# How the depletion edge around a via responds to a change

**Student:** I have a via of diameter 10 µm in n-type silicon with 10¹⁴ donors per cm³. The planar depletion width contains no radius. Why should the diameter matter at all?

**Lecturer:** Let us make that the question. Start from this via and change one thing at a time: the diameter, the doping, the surface potential, the liner thickness. Each time, predict the sign and size of the change in depletion width before calculating it.

The premises come first. The via is long and straight, so everything depends on the radius $r$ alone. The diameter is counted to the outer surface of the liner, so the silicon begins at $b = D/2$. The donors are uniform and fully ionised. Between $b$ and the depletion edge $d$ there are no mobile carriers, and beyond $d$ the silicon is neutral and free of field.

**Student:** And the potential?

**Lecturer:** Set $\phi = 0$ in the neutral silicon. The via is negative, so $\phi(b) = -\psi$ with $\psi > 0$. I take an assumed surface potential $\psi$ of 0.2 V. The relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute); $\varepsilon$ denotes this number times $\varepsilon_0$. All widths below belong to this model.

## The result to be used

**Student:** Then Poisson's equation gives the edge.

**Lecturer:** With charge density $+qN$ it reads

$$\frac{1}{r}\frac{d}{dr}\left(r\frac{d\phi}{dr}\right) = -\frac{qN}{\varepsilon}, \qquad \phi(d)=0,\quad \phi'(d)=0 .$$

One integration from $r$ to $d$ gives

$$\frac{d\phi}{dr} = \frac{qN}{2\varepsilon}\,\frac{d^2-r^2}{r},$$

and a second one, from $b$ to $d$, gives

$$\psi = \frac{qN}{2\varepsilon}\left[d^2\ln\frac{d}{b} - \frac{d^2-b^2}{2}\right].$$

**Student:** I can't read a response off that. The unknown $d$ sits inside and outside a logarithm.

**Lecturer:** Measure lengths in units of $b$. Let $W = d-b$ be the width, $W_0 = \sqrt{2\varepsilon\psi/(qN)}$ the planar width, $w = W/b$ and $w_0 = W_0/b$. Dividing the equation by $qNb^2/(2\varepsilon)$ leaves

$$F(w) = w_0^2, \qquad F(w) = (1+w)^2\ln(1+w) - \frac{(1+w)^2-1}{2}.$$

Two derivatives simplify it:

$$F'(w) = 2(1+w)\ln(1+w), \qquad F''(w) = 2 + 2\ln(1+w),$$

with $F(0)=F'(0)=0$.

**Student:** How does that help?

**Lecturer:** For $w>0$ we have $0 < \ln(1+w) < w$, so $2 < F'' < 2+2w$. Integrate twice from zero:

$$w^2 < F(w) < w^2 + \frac{w^3}{3}.$$

The left inequality says $w < w_0$. The right one says

$$w_0^2 < w^2\left(1+\frac{w}{3}\right) < w^2\left(1+\frac{w}{6}\right)^2,$$

so $w_0 < w + w^2/6 < w + w_0^2/6$. Together, restoring lengths,

$$W_0\left(1-\frac{W_0}{6b}\right) < W < W_0 .$$

**Student:** I know the left side as an approximation to $W$, not as a bound.

**Lecturer:** It is both. For small $w$, $\ln(1+w) = w + O(w^2)$ gives $F = w^2 + w^3/3 + O(w^4)$. Hence $w_0 = w + w^2/6 + O(w^3)$, and inverting this gives $w = w_0 - w_0^2/6 + O(w_0^3)$. The left side is therefore the first curvature correction, and the inequality shows that it lies below the model's width for every $w_0>0$.

**Student:** Put in the starting values.

**Lecturer:** The planar width is 1.61 µm, so $w_0$ is 0.322. The corrected formula gives 1.52 µm. Solving $F(w)=w_0^2$ numerically gives $W$ = 1.54 µm. That is our reference width.

## First change: a wider via

**Student:** Double the diameter to 20 µm, with the same doping and surface potential. A larger via has more surface and uncovers more donors. Doesn't that settle that the width grows?

**Lecturer:** It doesn't. More surface also means more silicon next to it, so the total charge says nothing about the width by itself. Look at the field at a distance $x$ from the liner. With $r = b+x$ and $d = b+W$, its magnitude is

$$|E| = \frac{qN}{\varepsilon}(W-x)\left[1+\frac{W-x}{2(b+x)}\right].$$

The factor in front of the bracket is the planar field. The bracket is the effect of curvature: field lines from the outer donors converge on their way to the via.

**Student:** So at a given width, a larger $b$ weakens the field?

**Lecturer:** Yes, at every $x$ between $0$ and $W$. The same width then needs less potential. But $\psi$ is fixed, and $F'>0$ means that potential grows with width, so the edge must move outward. The sign is positive.

**Student:** And the size? Twice the diameter sounds like a large change.

**Lecturer:** The planar part $W_0$ doesn't contain $b$. What responds is the correction $W_0/(6b)$, and it is halved. The corrected formula moves from 1.52 µm to 1.57 µm, a predicted rise of 2.8 %.

**Student:** And the full equation?

**Lecturer:** It gives 1.57 µm, a rise of 2.1 %. The sign is as predicted, and the size is somewhat smaller than predicted.

**Student:** Why smaller, if the formula is right to first order?

**Lecturer:** A difference of two estimates contains the difference of their errors. Here the estimate lies further below the calculated width at the smaller diameter, by 14.6 nm against 4.07 nm. The estimated rise therefore comes out too large.

## Second change: a much narrower via

**Student:** Then let me break the formula. Shrink the diameter to 2 µm.

**Lecturer:** Predict the sign first.

**Student:** The argument runs backwards. Smaller $b$, stronger convergence, more potential for the same width. The edge moves in, so $W$ shrinks. But now $w_0$ is 1.61, which is greater than one. Surely I can't expand in that?

**Lecturer:** You have no grounds to call the omitted terms small. But the inequality was derived for every $w_0 > 0$, so the left side still serves as a lower bound. The upper bound comes from your sign argument: the new width lies below the reference width. So predict an interval.

**Student:** Between 1.18 µm and 1.54 µm.

**Lecturer:** The full equation gives 1.38 µm, inside your interval. The width falls by 10.1 %, while the diameter has fallen by 80 %.

**Student:** Had I used the corrected formula for both diameters, I would have predicted a fall of 22.7 %.

**Lecturer:** Which overstates the response. In this case, use the formula as a bound and solve $F(w)=w_0^2$ for the value.

The diameter $D$ runs from 2 to 20 µm in the plot, with the doping held at 10¹⁴ donors per cm³ and the surface potential at 0.2 V. The width from the full equation stays between the corrected formula below and the planar width above. Towards small diameters it falls away from the planar width, and the corrected formula falls faster still.

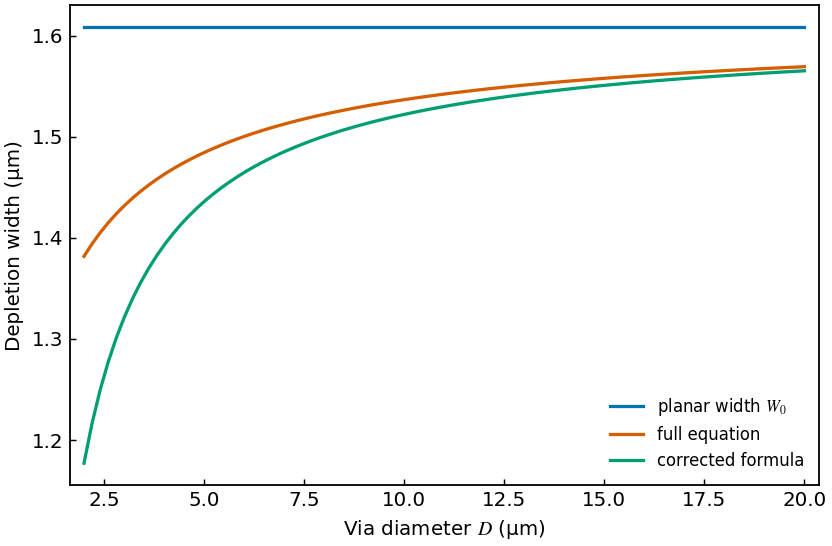

## Third change: heavier doping

**Student:** Back to the original diameter. Raise the doping fourfold, to 4 × 10¹⁴ per cm³. There is four times the charge in every volume. Why isn't the width a quarter?

**Lecturer:** A quarter of the width would hold the same charge per area in the planar case. But that charge would then sit closer to the liner, and the potential would be too small. Potential goes as charge times distance, so $\psi \propto NW_0^2$ and the planar width is halved.

**Student:** So $W$ is halved as well?

**Lecturer:** Write $W = W_0\,g(w_0)$, where $g = w/w_0$ depends on $w_0$ alone. The first change showed that $W$ grows with $b$ at fixed $W_0$. Growing $b$ means falling $w_0$, so $g$ is a decreasing function. Now what does doping do to $w_0$?

**Student:** It halves it, because $W_0$ is halved and $b$ stays. Then $g$ rises, and the new width is a little more than half the old one.

**Lecturer:** The corrected formula predicts a ratio of 0.514. The full equation gives a width of 0.785 µm and a ratio of 0.511.

**Student:** The excess over one half looks related to the answer for the wider via.

**Lecturer:** It is the same effect. Doubling $b$ and quadrupling $N$ both halve $w_0$, so they produce the same $g$. In the first case $g$ multiplies $W_0$, in the second $W_0/2$. The heavily doped width is therefore half the width found for the via of doubled diameter.

## Fourth change: a larger surface potential

**Student:** Now double the surface potential to 0.4 V. By the planar law I expect a factor $\sqrt2$.

**Lecturer:** We keep the premise that no mobile carriers gather at the liner. Does curvature raise or lower your factor?

**Student:** $W_0$ grows by $\sqrt2$, and so does $w_0$. Since $g$ decreases, the factor must be below $\sqrt2$. The width still grows, because $F$ increases with $w$.

**Lecturer:** And physically?

**Student:** Each further step outward uncovers a ring of larger circumference. Its donors add more charge than a planar layer of the same thickness, so the same extra potential buys less extra width.

**Lecturer:** Good. The corrected formula predicts a factor of 1.38. The full equation gives 2.14 µm, a factor of 1.39, against 1.41 for the planar law.

## Fifth change: a thicker liner

**Student:** Last one. Keep the hole as it is and double the liner thickness inward, from an assumed 0.2 µm to 0.4 µm. Your formula contains the outer radius of the liner and nothing else about it. So the response is zero?

**Lecturer:** At fixed $\psi$, yes: $b$, $N$ and $\psi$ are unchanged, so $W$ is unchanged. But suppose the voltage on the conductor is what you hold fixed. Is $\psi$ still fixed?

**Student:** No. Part of the voltage drops across the liner.

**Lecturer:** Then we need that part. Assume a liner with relative permittivity 3.9, with no charge inside it or at its interface with the silicon. Let $\varepsilon_l$ be its permittivity, $t$ its thickness and $a = b-t$ the conductor radius. Let $V$ be the magnitude of the conductor voltage counted from the flat-band condition.

The depleted silicon holds a charge $\lambda = \pi qN(d^2-b^2)$ per length, and the conductor holds $-\lambda$. By Gauss's law the field in the liner has magnitude $\lambda/(2\pi\varepsilon_l r)$. It points inward, as the field in the silicon does, so the two drops add:

$$V = \psi + \frac{qN(d^2-b^2)}{2\varepsilon_l}\ln\frac{b}{a}.$$

In scaled form, with $\kappa = \varepsilon/\varepsilon_l$,

$$F(w) + \kappa\,(2w+w^2)\ln\frac{b}{b-t} = \frac{2\varepsilon V}{qNb^2}.$$

**Student:** The left side grows with $w$ and with $t$, and the right side is fixed. If $t$ goes up, $w$ must come down. The depletion region shrinks.

**Lecturer:** That is the sign. For the size, take the planar limit of large $b$ and multiply by $b^2$:

$$W^2 + 2\kappa t\,W = \frac{2\varepsilon V}{qN}.$$

Keep the left side constant, starting from $W = W_0$ and the old thickness. Solving the quadratic for the new thickness $t'$ gives

$$W' = -\kappa t' + \sqrt{(\kappa t')^2 + W_0^2 + 2\kappa t\,W_0}.$$

**Student:** That predicts a fall of 22.9 %.

**Lecturer:** In the cylindrical equation the original state corresponds to $V$ = 0.368 V. Holding this voltage and solving for the new liner gives a width of 1.17 µm, a fall of 23.6 %. The surface potential drops from 0.2 V to 0.114 V.

**Student:** So "what happens if the liner is thicker" has two answers.

**Lecturer:** It has one answer for each quantity held fixed. With $\psi$ fixed the response is zero; with $V$ fixed the width shrinks.

## The responses side by side

**Student:** Let me collect them. The estimates use $W_0(1-W_0/(6b))$, except in the last row, where the planar ratio $W'/W_0$ multiplies the reference width.

| Condition | Estimate (µm) | Full equation (µm) | Change from reference (%) |
|---|---|---|---|
| Reference | 1.52 | 1.54 | 0 |
| Diameter 20 µm | 1.57 | 1.57 | 2.12 |
| Diameter 2 µm | 1.18 | 1.38 | −10.1 |
| Doping 4 × 10¹⁴ cm⁻³ | 0.783 | 0.785 | −48.9 |
| Surface potential 0.4 V | 2.10 | 2.14 | 39.3 |
| Liner 0.4 µm, fixed $V$ | 1.19 | 1.17 | −23.6 |

**Lecturer:** The first four changes follow from one statement, $W = W_0\,g(W_0/b)$ with $g$ decreasing. Diameter acts through $g$ alone. Doping and surface potential act through $W_0$, and $g$ then weakens the response. The liner acts through $\psi$, once the conductor voltage is the quantity held fixed.